\section{Second-order convergence of box integration on nonuniform meshes}

\subsection{Statement and conventions}

Let the electrostatic potential $\psi$ satisfy
\begin{equation}
\psi''(x)=g(x),\qquad g=-\rho/\varepsilon,\qquad 0<x<L,
\label{eq:poisson}
\end{equation}
with prescribed space charge $\rho(x)$, constant permittivity $\varepsilon$ and prescribed $\psi(0)$ and $\psi(L)$. The mesh is $0=x_0<x_1<\dots<x_N=L$, with cells $h_i=x_i-x_{i-1}$ and largest cell $h_{\max}$. The box of node $i$ reaches to the midpoints of the two adjacent cells and has width $w_i=(h_i+h_{i+1})/2$. Replacing the fields at its faces by difference quotients, and its charge by the nodal density times $w_i$, gives the box scheme
\begin{equation}
\frac{u_{i+1}-u_i}{h_{i+1}}-\frac{u_i-u_{i-1}}{h_i}=w_i\,g(x_i),\qquad 1\le i\le N-1,
\label{eq:scheme}
\end{equation}
with $u_0=\psi(0)$ and $u_N=\psi(L)$. The nodal error is $e_i=u_i-\psi(x_i)$. The local truncation error $\tau_i$ is defined by
\begin{equation}
w_i\tau_i=\frac{\psi(x_{i+1})-\psi(x_i)}{h_{i+1}}-\frac{\psi(x_i)-\psi(x_{i-1})}{h_i}-w_i\,\psi''(x_i).
\label{eq:taudef}
\end{equation}
Let $\psi$ be four times continuously differentiable on $[0,L]$, and let $M_k=\max|\psi^{(k)}|$. The result is
\begin{equation}
\tau_i=\frac{h_{i+1}-h_i}{3}\,\psi'''(x_i)+O(h_{\max}^2),
\qquad
\max_i|e_i|\le C\,h_{\max}^2,
\label{eq:result}
\end{equation}
where $C$ depends on $L$, $M_3$ and $M_4$ but not on the ratios of neighbouring cells. Where $h_{i+1}-h_i$ is of order $h_{\max}$ and $\psi'''(x_i)\neq0$, the truncation error is of first order, yet the nodal error is of second order.

\subsection{First derivation: summing the truncation error}

Taylor expansion about $x_i$ with Lagrange remainders gives
\begin{equation}
w_i\tau_i=\frac{h_{i+1}^2-h_i^2}{6}\,\psi'''(x_i)+\rho_i,
\qquad |\rho_i|\le\frac{M_4}{24}\left(h_{i+1}^3+h_i^3\right).
\label{eq:taylor}
\end{equation}
Here $\rho_i$ with an index denotes the remainder, not the charge. Division by $w_i$ yields the first part of \eqref{eq:result}, because $(h_{i+1}^3+h_i^3)/(h_{i+1}+h_i)=h_{i+1}^2-h_{i+1}h_i+h_i^2\le h_{\max}^2$.

The leading term is nearly a difference of cell quantities. Let $m_j$ be the midpoint of cell $j$ and define
\begin{equation}
F_j=\frac{h_j^2}{6}\,\psi'''(m_j).
\end{equation}
Since $|\psi'''(m_{i+1})-\psi'''(x_i)|\le M_4h_{i+1}/2$, and likewise for cell $i$, replacing $\psi'''(x_i)$ by the midpoint values changes the leading term of \eqref{eq:taylor} by at most $M_4(h_{i+1}^3+h_i^3)/12$. Hence
\begin{equation}
w_i\tau_i=F_{i+1}-F_i+\kappa_i,\qquad
|\kappa_i|\le\frac{M_4}{8}\left(h_{i+1}^3+h_i^3\right).
\label{eq:telescoping}
\end{equation}

Let $q_j=(e_j-e_{j-1})/h_j$. Subtracting \eqref{eq:taudef} from \eqref{eq:scheme} gives $q_{i+1}-q_i=-w_i\tau_i$. Summation over $i=1,\dots,j-1$ makes the $F$ terms telescope:
\begin{equation}
q_j=A-p_j,\qquad p_j=F_j+\sum_{k=1}^{j-1}\kappa_k,
\end{equation}
with a constant $A$. Each $h_j^3$ enters the sum of the bounds on $|\kappa_k|$ at most twice, and $\sum_jh_j^3\le Lh_{\max}^2$, so
\begin{equation}
|p_j|\le h_{\max}^2\left(\frac{M_3}{6}+\frac{LM_4}{4}\right).
\label{eq:pbound}
\end{equation}
The conditions $e_0=e_N=0$ fix $A=L^{-1}\sum_{j=1}^Nh_jp_j$. A second summation gives
\begin{equation}
e_i=\frac{x_i}{L}\sum_{j=i+1}^{N}h_jp_j-\frac{L-x_i}{L}\sum_{j=1}^{i}h_jp_j .
\label{eq:esum}
\end{equation}
The cell widths in the two sums add up to $L-x_i$ and $x_i$. With \eqref{eq:pbound} and $x_i(L-x_i)\le L^2/4$,
\begin{equation}
|e_i|\le h_{\max}^2\left(\frac{LM_3}{12}+\frac{L^2M_4}{8}\right).
\label{eq:boundA}
\end{equation}
This proves second-order convergence.

\subsection{Second derivation: Green's function and quadrature}

This route does not use the truncation error. Define
\begin{equation}
K(x,s)=\frac{\min(x,s)\,\left[L-\max(x,s)\right]}{L}.
\end{equation}
As a function of $x$, $K$ vanishes at both ends and is linear on either side of $x=s$, where its slope jumps by $-1$. With $\ell(x)$ the linear function that takes the boundary values of $\psi$,
\begin{equation}
\psi(x_i)=\ell(x_i)-\int_0^LK(x_i,s)\,g(s)\,ds .
\label{eq:green}
\end{equation}

For $s=x_k$ the kink lies on a node. The difference quotients of $K(x,x_k)$ then equal its slopes, and the left side of \eqref{eq:scheme} applied to it is $-1$ at $i=k$ and zero at every other interior node. Therefore
\begin{equation}
u_i=\ell(x_i)-\sum_{k=1}^{N-1}w_k\,K(x_i,x_k)\,g(x_k)
\label{eq:discretegreen}
\end{equation}
solves the scheme. The solution is unique: the difference of two solutions has equal quotients in all cells and vanishes at both ends.

Set $f_i(s)=K(x_i,s)g(s)$. Since $f_i(0)=f_i(L)=0$, the sum in \eqref{eq:discretegreen} is the composite trapezoidal rule for the integral in \eqref{eq:green}. The nodal error is thus the integral minus its trapezoidal value. On one cell, two integrations by parts give
\begin{equation}
\frac{h_j}{2}\left[f(x_{j-1})+f(x_j)\right]-\int_{x_{j-1}}^{x_j}f\,ds
=\frac12\int_{x_{j-1}}^{x_j}(s-x_{j-1})(x_j-s)\,f''(s)\,ds .
\end{equation}
The kink of $f_i$ at $s=x_i$ lies between cells, so the identity applies in every cell:
\begin{equation}
e_i=-\frac12\sum_{j=1}^{N}\int_{x_{j-1}}^{x_j}(s-x_{j-1})(x_j-s)
\left[K\,g''+2\,\partial_sK\,g'\right]ds .
\label{eq:exact}
\end{equation}

In each cell $K$ is linear in $s$ and the weight is symmetric about the midpoint. Half the weighted integral of $K$ is therefore $h_j^2/12$ times its plain integral, and the same holds for the constant $|\partial_sK|$. The plain integrals over $[0,L]$ are
\begin{equation}
\int_0^LK(x_i,s)\,ds=\frac{x_i(L-x_i)}{2},\qquad
\int_0^L|\partial_sK(x_i,s)|\,ds=\frac{2x_i(L-x_i)}{L}.
\end{equation}
With $|g'|\le M_3$ and $|g''|\le M_4$ this gives
\begin{equation}
|e_i|\le h_{\max}^2\,x_i(L-x_i)\left(\frac{M_3}{3L}+\frac{M_4}{24}\right)
\le h_{\max}^2\left(\frac{LM_3}{12}+\frac{L^2M_4}{96}\right).
\label{eq:boundB}
\end{equation}
The order and the coefficient of $M_3$ agree with \eqref{eq:boundA}; the coefficient of $M_4$ is smaller.

\subsection{A graded mesh in a silicon pn junction}

Take the n-side of a symmetric, linearly graded silicon junction in full depletion. The junction is at $x=0$, the depletion edge at $x=L$, and $\rho=\beta x$. The model has an assumed width $L=100$ nm and an assumed charge gradient $\beta=1600$ C\,cm$^{-4}$. The static dielectric constant is 11.7 (300 K, compiled value, Ioffe Institute). With $\psi(0)=0$ and $\psi'(L)=0$,
\begin{equation}
\psi(x)=\frac{\beta}{2\varepsilon}\left(L^2x-\frac{x^3}{3}\right),\qquad \psi'''=-\frac{\beta}{\varepsilon},
\end{equation}
so that $\psi(L)=\beta L^3/(3\varepsilon)$, which is 0.515 V. This value and $\psi(0)=0$ are the boundary data of the scheme.

Because $\psi''''=0$, all $\kappa_i$ vanish and $p_j=h_j^2\psi'''/6$. Equation \eqref{eq:esum} becomes
\begin{equation}
e_i=-\frac{\beta}{6\varepsilon}\left[\frac{x_i}{L}S_N-S_i\right],\qquad S_i=\sum_{j=1}^ih_j^3 .
\label{eq:cubic}
\end{equation}

The base mesh has eight cells, finest at the junction, with $h_{j+1}/h_j=1.3$. For refinement each base cell is divided into $m$ equal parts. At a base node the jump in cell width, and with it $\tau$, is divided by $m$. Each $h_j^3$ in \eqref{eq:cubic} becomes $m(h_j/m)^3=h_j^3/m^2$, so $e$ is divided by $m^2$. The table gives both errors at the sixth base node, whose position $x_*$ stays fixed.

\begin{center}
\begin{tabular}{cccc}
$m$ & $h_{\max}$ (nm) & $\tau/\psi''$ at $x_*$ (\%) & $-e$ at $x_*$ (mV)\\
\hline
1 & 26.3 & 2.91 & 2.82\\
2 & 13.2 & 1.46 & 0.706\\
4 & 6.58 & 0.728 & 0.176
\end{tabular}
\end{center}

For $m=1$ the bound \eqref{eq:boundB} is 8.90 mV, which exceeds the error in the table.

The relative error at $x_*$, expressed as $\tau/\psi''$ for the truncation error and as $-e/\psi(L)$ for the nodal error, is plotted against $h_{\max}$ for $L=100$ nm and a base-mesh ratio of 1.3. The points are the meshes with $m=1,2,4,8$, and the lines through them are proportional to $h_{\max}$ and $h_{\max}^2$. Each halving of the cells halves the truncation error but divides the nodal error by four, so the two separate as the mesh is refined.

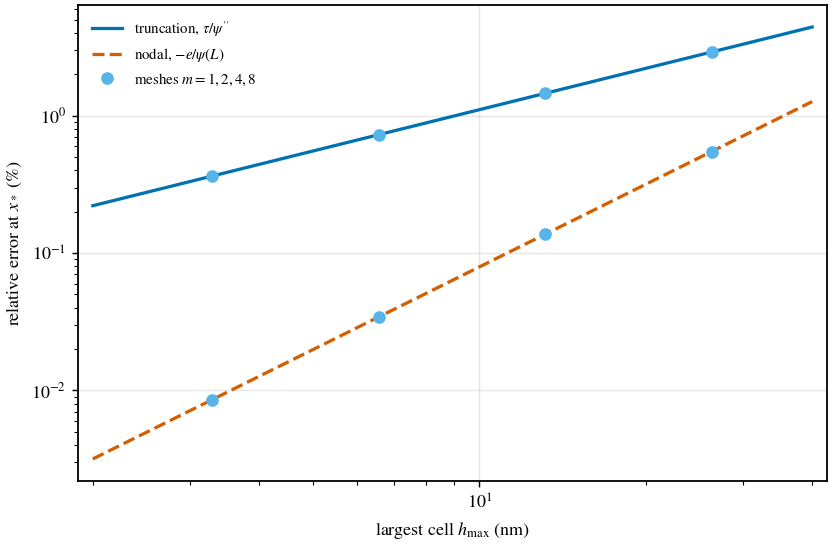

\subsection{What each route assumes}

Both routes take the charge as a prescribed function of position, the permittivity as constant and the boundary potentials as free of error. Neither restricts the ratio of neighbouring cells.

The first route, as written, assumes that $\psi$ has four continuous derivatives on $[0,L]$, since it expands both neighbours about $x_i$ with common derivatives. It also uses the difference form of the scheme, which lets the leading errors telescope.

The second route assumes that the Green's function is linear within each cell, which follows from the constant permittivity and from evaluating the error at a node. Its quadrature step needs two continuous derivatives of $g$ in each closed cell, not across nodes. It therefore covers an abrupt junction placed on a node, provided that the load $w_ig(x_i)$ is replaced by
\begin{equation}
\frac{h_i}{2}\,g(x_i^-)+\frac{h_{i+1}}{2}\,g(x_i^+).
\end{equation}
The sum over loads is then still the trapezoidal rule cell by cell, and \eqref{eq:boundB} holds with $M_3$ and $M_4$ taken as the largest values of $|g'|$ and $|g''|$ within the cells.